\section*{Crossed-polariser reflectance of a line grating at normal incidence}

A line grating between crossed polarisers returns light when its two principal reflection amplitudes differ and the polariser is neither parallel nor perpendicular to the lines. The derivation below obtains the signal from the symmetry of the grating and a projection onto the analyser axis. It then evaluates the signal for a model array of semiconductor fins.

\subsection*{1. Premises and conventions}

The lines run along $y$, the pitch $\Lambda$ is measured along $x$, and $z$ points from the ambient into the sample. The following premises hold throughout.

\begin{enumerate}
\item The grating and the layers beneath it are linear, non-magnetic and optically isotropic. Their relative permittivity $\varepsilon(x,z)$ does not depend on $y$ and has period $\Lambda$ in $x$.
\item A plane wave of vacuum wavelength $\lambda$ arrives along $+z$ from an ambient of refractive index 1. The time factor is $e^{-i\omega t}$, and $k_0=2\pi/\lambda$.
\item The pitch obeys $\Lambda<\lambda$.
\item For a given incident wave, Maxwell's equations with outgoing scattered waves have one solution.
\item The polariser and analyser are ideal, and the optics between the sample and the analyser leave the polarisation unchanged.
\end{enumerate}

Incident and reflected fields are both resolved along the same fixed axes, in the order $(y,x)$. The amplitude $r_{\mathrm{TE}}$ belongs to an electric field along the lines, and $r_{\mathrm{TM}}$ to an electric field across them. Both refer to the plane $z=0$ at the top of the lines.

The polariser axis makes the angle $\phi$ with the lines. The reflectance $R_\times$ is the reflected power that passes the crossed analyser, divided by the power incident on the sample behind the polariser.

\subsection*{2. A single reflected wave}

At normal incidence the incident field is the same in every period. The scattered field therefore has period $\Lambda$ in $x$, and above the lines it is a sum of orders $m$ with wavevector components
\begin{equation}
k_{x,m}=\frac{2\pi m}{\Lambda},\qquad
k_{z,m}=\sqrt{k_0^2-\left(\frac{2\pi m}{\Lambda}\right)^2}.
\end{equation}
For $\Lambda<\lambda$ and $m\neq0$ the radicand is negative, so these orders decay away from the surface. The far field is one plane wave, $m=0$, which travels along $-z$.

Its electric field has no $z$ component. By linearity its two transverse components follow from those of the incident field through a $2\times2$ Jones matrix:
\begin{equation}
\mathbf E_{\mathrm r}=J\,\mathbf E_{\mathrm i},\qquad
J=\begin{pmatrix}J_{yy}&J_{yx}\\ J_{xy}&J_{xx}\end{pmatrix}.
\end{equation}

\subsection*{3. The mirror plane makes the Jones matrix diagonal}

The electric field obeys
\begin{equation}
\nabla\times\nabla\times\mathbf E=k_0^2\,\varepsilon(x,z)\,\mathbf E .
\end{equation}
Reflect a solution in the plane $y=0$: replace $y$ by $-y$ in its argument and reverse its $y$ component. The double curl keeps its form under this operation, and $\varepsilon(x,z)$ is unchanged because it does not contain $y$. The reflected field is therefore also a solution.

In the order $(y,x)$ the operation acts on transverse amplitudes as
\begin{equation}
M=\begin{pmatrix}-1&0\\0&1\end{pmatrix}.
\end{equation}
It turns the incident amplitude $\mathbf E_{\mathrm i}$ into $M\mathbf E_{\mathrm i}$ and the reflected amplitude $J\mathbf E_{\mathrm i}$ into $MJ\mathbf E_{\mathrm i}$. The direction of travel stays along $z$. Since the solution for the incident amplitude $M\mathbf E_{\mathrm i}$ is unique, its reflected amplitude $JM\mathbf E_{\mathrm i}$ must equal $MJ\mathbf E_{\mathrm i}$. This holds for every $\mathbf E_{\mathrm i}$, so
\begin{equation}
JM-MJ=\begin{pmatrix}0&2J_{yx}\\-2J_{xy}&0\end{pmatrix}=0 .
\end{equation}
Both off-diagonal elements vanish, and
\begin{equation}
J=\begin{pmatrix}r_{\mathrm{TE}}&0\\0&r_{\mathrm{TM}}\end{pmatrix}.
\label{eq:diag}
\end{equation}

The mirror plane used here is perpendicular to the lines. The argument places no condition on the left--right symmetry of the line profile: a line with unequal sidewall angles also has the diagonal matrix \eqref{eq:diag} under the stated premises.

\subsection*{4. Projection onto the crossed analyser}

The unit vectors of the polariser and the crossed analyser are
\begin{equation}
\mathbf p=\begin{pmatrix}\cos\phi\\ \sin\phi\end{pmatrix},\qquad
\mathbf a=\begin{pmatrix}-\sin\phi\\ \cos\phi\end{pmatrix},\qquad
\mathbf a\cdot\mathbf p=0 .
\end{equation}
Let the incident field be $E_0\mathbf p$. The grating multiplies its two components by their own amplitudes:
\begin{equation}
\mathbf E_{\mathrm r}=E_0\begin{pmatrix}r_{\mathrm{TE}}\cos\phi\\ r_{\mathrm{TM}}\sin\phi\end{pmatrix}.
\end{equation}
The analyser passes the component along $\mathbf a$:
\begin{align}
\mathbf a\cdot\mathbf E_{\mathrm r}
&=E_0\left(-r_{\mathrm{TE}}\sin\phi\cos\phi+r_{\mathrm{TM}}\sin\phi\cos\phi\right)\nonumber\\
&=-\tfrac12E_0\,(r_{\mathrm{TE}}-r_{\mathrm{TM}})\sin2\phi .
\end{align}
The incident and reflected waves travel in the same ambient, both along the surface normal. Their power densities are proportional to the squared moduli of their fields with the same factor. Division by $|E_0|^2$ gives
\begin{equation}
\boxed{R_\times(\phi)=\tfrac14\,|r_{\mathrm{TE}}-r_{\mathrm{TM}}|^2\,\sin^2 2\phi .}
\label{eq:main}
\end{equation}

\subsection*{5. Consequences}

\paragraph{Azimuth.} If $r_{\mathrm{TE}}\neq r_{\mathrm{TM}}$, the signal vanishes when the polariser is parallel or perpendicular to the lines. It is greatest at $\phi=\pi/4$ and at every quarter turn from there, with the value
\begin{equation}
R_{\max}=\tfrac14|r_{\mathrm{TE}}-r_{\mathrm{TM}}|^2 .
\end{equation}
The mean of $\sin^22\phi$ over a full turn is $1/2$, so the mean signal over a full turn of the sample is $R_{\max}/2$.

\paragraph{Isotropic film.} A laterally uniform stack of isotropic films is unchanged by a quarter turn about $z$. Its matrix $J$ then commutes with
\begin{equation}
Q=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad
QJ-JQ=(r_{\mathrm{TE}}-r_{\mathrm{TM}})\begin{pmatrix}0&1\\1&0\end{pmatrix}=0 .
\end{equation}
Hence $r_{\mathrm{TE}}=r_{\mathrm{TM}}$, and $R_\times$ is zero at every azimuth.

\paragraph{Sign convention.} The minus sign in \eqref{eq:main} belongs to the fixed axes of Section 1. If the reflected TM field is instead counted positive along $-x$, its amplitude becomes $r'_{\mathrm{TM}}=-r_{\mathrm{TM}}$. The same reflectance then reads $\tfrac14|r_{\mathrm{TE}}+r'_{\mathrm{TM}}|^2\sin^22\phi$. Amplitudes taken from a solver must be converted to the fixed axes before they enter \eqref{eq:main}.

\paragraph{Parallel analyser.} The component along $\mathbf p$ gives
\begin{equation}
R_\parallel(\phi)=|r_{\mathrm{TE}}\cos^2\phi+r_{\mathrm{TM}}\sin^2\phi|^2 .
\end{equation}
Since $\mathbf p$ and $\mathbf a$ are orthonormal, the two channels add up to the total reflected power:
\begin{equation}
R_\parallel+R_\times=|r_{\mathrm{TE}}|^2\cos^2\phi+|r_{\mathrm{TM}}|^2\sin^2\phi .
\end{equation}

\paragraph{Phase information.} Let $\Delta$ be the phase difference between $r_{\mathrm{TE}}$ and $r_{\mathrm{TM}}$, and write $R_{\mathrm{TE}}=|r_{\mathrm{TE}}|^2$ and $R_{\mathrm{TM}}=|r_{\mathrm{TM}}|^2$. Expanding the squared modulus gives
\begin{equation}
4R_{\max}=R_{\mathrm{TE}}+R_{\mathrm{TM}}-2\sqrt{R_{\mathrm{TE}}R_{\mathrm{TM}}}\,\cos\Delta .
\end{equation}
If neither reflectance is zero, three power readings determine the cosine of the phase difference:
\begin{equation}
\cos\Delta=\frac{R_{\mathrm{TE}}+R_{\mathrm{TM}}-4R_{\max}}{2\sqrt{R_{\mathrm{TE}}R_{\mathrm{TM}}}} .
\label{eq:phase}
\end{equation}
The readings $R_{\mathrm{TE}}$ and $R_{\mathrm{TM}}$ are those of the parallel analyser at $\phi=0$ and $\phi=\pi/2$.

\subsection*{6. A layer model for the fins}

A numerical value of \eqref{eq:main} requires the two amplitudes. Take fins with vertical sidewalls, width $w$, height $h$ and complex index $n_{\mathrm s}$, standing on a substrate of the same index. The gaps have index 1. The fill fraction is $f=w/\Lambda$, and the fin permittivity is $\varepsilon_{\mathrm f}=n_{\mathrm s}^2$.

Inside the fin layer $\varepsilon$ depends on $x$. For a mode with the factor $e^{i\beta z}$, Maxwell's equations give
\begin{align}
\text{TE:}\quad &\frac{d^2E_y}{dx^2}+(k_0^2\varepsilon-\beta^2)E_y=0,\\
\text{TM:}\quad &\frac{d}{dx}\!\left(\frac1\varepsilon\frac{dH_y}{dx}\right)+\left(k_0^2-\frac{\beta^2}{\varepsilon}\right)H_y=0 .
\end{align}
Integrate each equation over one period. The first terms drop out, because $dE_y/dx$ and $\varepsilon^{-1}dH_y/dx$ are continuous and periodic. The model now takes $E_y$ (TE) and $H_y$ (TM) as uniform across the period. With $\beta^2=k_0^2\varepsilon_{\mathrm{TE}}$ and $\beta^2=k_0^2\varepsilon_{\mathrm{TM}}$ respectively, the remaining terms give
\begin{equation}
\varepsilon_{\mathrm{TE}}=f\varepsilon_{\mathrm f}+1-f,\qquad
\frac1{\varepsilon_{\mathrm{TM}}}=\frac f{\varepsilon_{\mathrm f}}+1-f .
\end{equation}

The variation that this premise leaves out can be estimated to first order. Insert the uniform field in the second term of each mode equation and integrate twice, starting from the centres of fin and gap, where the slope is zero by symmetry. The relative change of the field between the two centres is
\begin{align}
v_{\mathrm{TE}}&=\frac{(k_0\Lambda)^2}{8}\,\bigl|f(1-f)(\varepsilon_{\mathrm f}-1)\bigr|,\\
v_{\mathrm{TM}}&=\frac{(k_0\Lambda)^2}{8}\,\bigl|f^2(\varepsilon_{\mathrm f}-\varepsilon_{\mathrm{TM}})+(1-f)^2(\varepsilon_{\mathrm{TM}}-1)\bigr| .
\end{align}

Next come the field ratios needed at the interfaces. Let $Z_0$ be the vacuum impedance, $n_{\mathrm{TE}}=\sqrt{\varepsilon_{\mathrm{TE}}}$ and $n_{\mathrm{TM}}=\sqrt{\varepsilon_{\mathrm{TM}}}$. For a wave along $+z$ the curl equations give
\begin{equation}
H_x=-\frac{n_{\mathrm{TE}}}{Z_0}E_y,\qquad
\langle E_x\rangle=\frac{Z_0\beta}{k_0}\left\langle\frac1\varepsilon\right\rangle H_y=\frac{Z_0}{n_{\mathrm{TM}}}H_y ,
\end{equation}
where the brackets denote the average over a period. The model matches these averaged tangential fields at the top and bottom of the layer. Each polarisation then sees a uniform film, with index $n=n_{\mathrm{TE}}$ or $n=n_{\mathrm{TM}}$.

Let the film carry a downward wave of amplitude $A$ and an upward wave of amplitude $B$, both referred to $z=0$, and let $\delta=k_0nh$. At the bottom, continuity with a single transmitted wave of amplitude $t$ requires
\begin{equation}
Ae^{i\delta}+Be^{-i\delta}=t,\qquad n\,(Ae^{i\delta}-Be^{-i\delta})=n_{\mathrm s}t .
\end{equation}
Elimination of $t$ gives
\begin{equation}
q\equiv\frac BA=\frac{n-n_{\mathrm s}}{n+n_{\mathrm s}}\,e^{2i\delta}.
\end{equation}
At the top, for unit incident amplitude,
\begin{equation}
1+r=A+B,\qquad 1-r=n\,(A-B).
\end{equation}
Dividing the second relation by the first gives $(1-r)/(1+r)=n(1-q)/(1+q)$. Solving for $r$ yields
\begin{equation}
r=\frac{r_{01}+q}{1+r_{01}q},\qquad r_{01}=\frac{1-n}{1+n}.
\label{eq:film}
\end{equation}
Equation \eqref{eq:film} with $n_{\mathrm{TE}}$ gives $r_{\mathrm{TE}}$, and with $n_{\mathrm{TM}}$ it gives $r_{\mathrm{TM}}$.

\subsection*{7. Numerical illustration}

Consider semiconductor fins of 40 nm pitch at a wavelength of 500 nm. The pitch is smaller than the wavelength, as Section 2 requires. The remaining parameters are assumed: a fin width of 8 nm, a fin height of 50 nm, and a complex index $n_{\mathrm s}=4.3+0.07\,i$ for fins and substrate. The results below are therefore those of the model.

The fill fraction is $f=0.200$. The estimated field variations are $v_{\mathrm{TE}}=0.0884$ and $v_{\mathrm{TM}}=0.0265$, both below one tenth. The layer model then gives the following indices and amplitudes.

\begin{center}
\begin{tabular}{lccccc}
\hline
 & $\mathrm{Re}\,n$ & $\mathrm{Im}\,n$ & $\mathrm{Re}\,r$ & $\mathrm{Im}\,r$ & $|r|^2$\\
\hline
TE & $2.12$ & $0.0284$ & $-0.0853$ & $-0.168$ & $0.0356$\\
TM & $1.11$ & $2.41 \times 10^{-4}$ & $-0.167$ & $-0.573$ & $0.357$\\
\hline
\end{tabular}
\end{center}

The modulus of the difference is $|r_{\mathrm{TE}}-r_{\mathrm{TM}}|=0.413$. Equation \eqref{eq:main} gives the greatest crossed signal,
\begin{equation}
R_{\max}=R_\times(\pi/4)=0.0427.
\end{equation}
This is 4.27\,\% of the power incident on the fins. The two analyser channels depend on azimuth as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
$\phi$ & $R_\times$ & $R_\parallel$\\
\hline
$0$ & $0$ & $0.0356$\\
$\pi/12$ & $0.0107$ & $0.0464$\\
$\pi/6$ & $0.0320$ & $0.0838$\\
$\pi/4$ & $0.0427$ & $0.153$\\
\hline
\end{tabular}
\end{center}

Inserting $R_{\mathrm{TE}}$, $R_{\mathrm{TM}}$ and $R_{\max}$ in \eqref{eq:phase} gives $\cos\Delta=0.983$, which agrees with the phase difference of the two complex amplitudes in the first table.

The crossed signal peaks twice in half a turn, at $\phi=\pi/4$ and $3\pi/4$, whereas the parallel signal has a single maximum at $\phi=\pi/2$, where the crossed signal vanishes. The curves show $R_\times$ and $R_\parallel$ of the layer model against the polariser azimuth, for a pitch of 40 nm, a fin width of 8 nm, a fin height of 50 nm and $n_{\mathrm s}=4.3+0.07\,i$ at a wavelength of 500 nm.

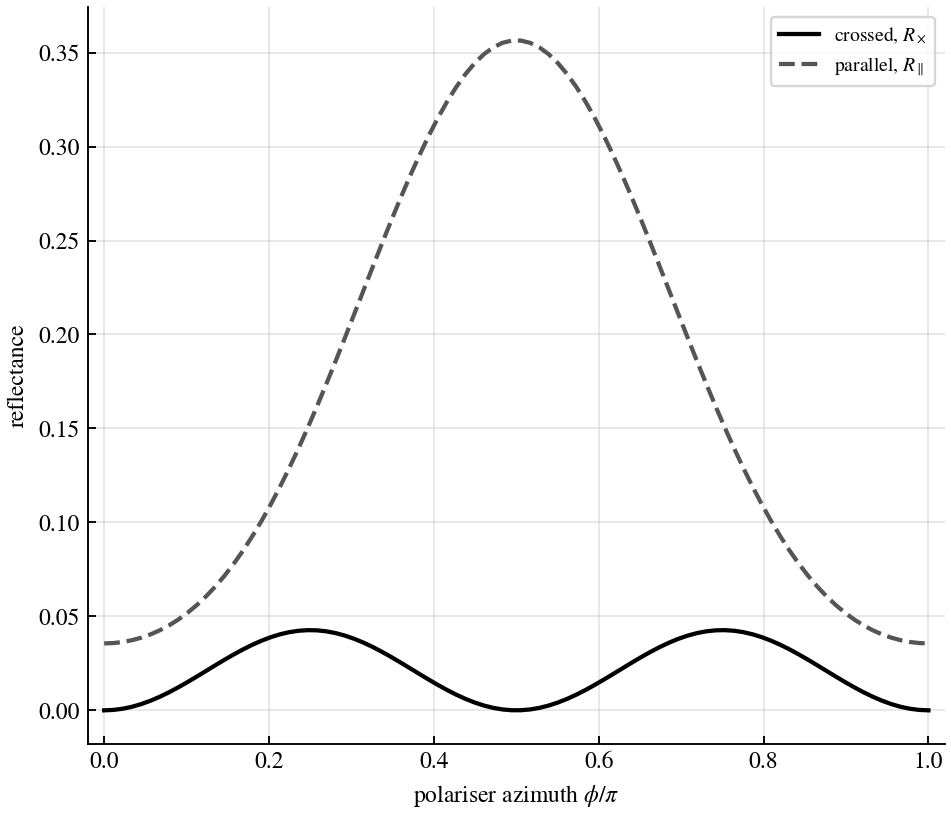

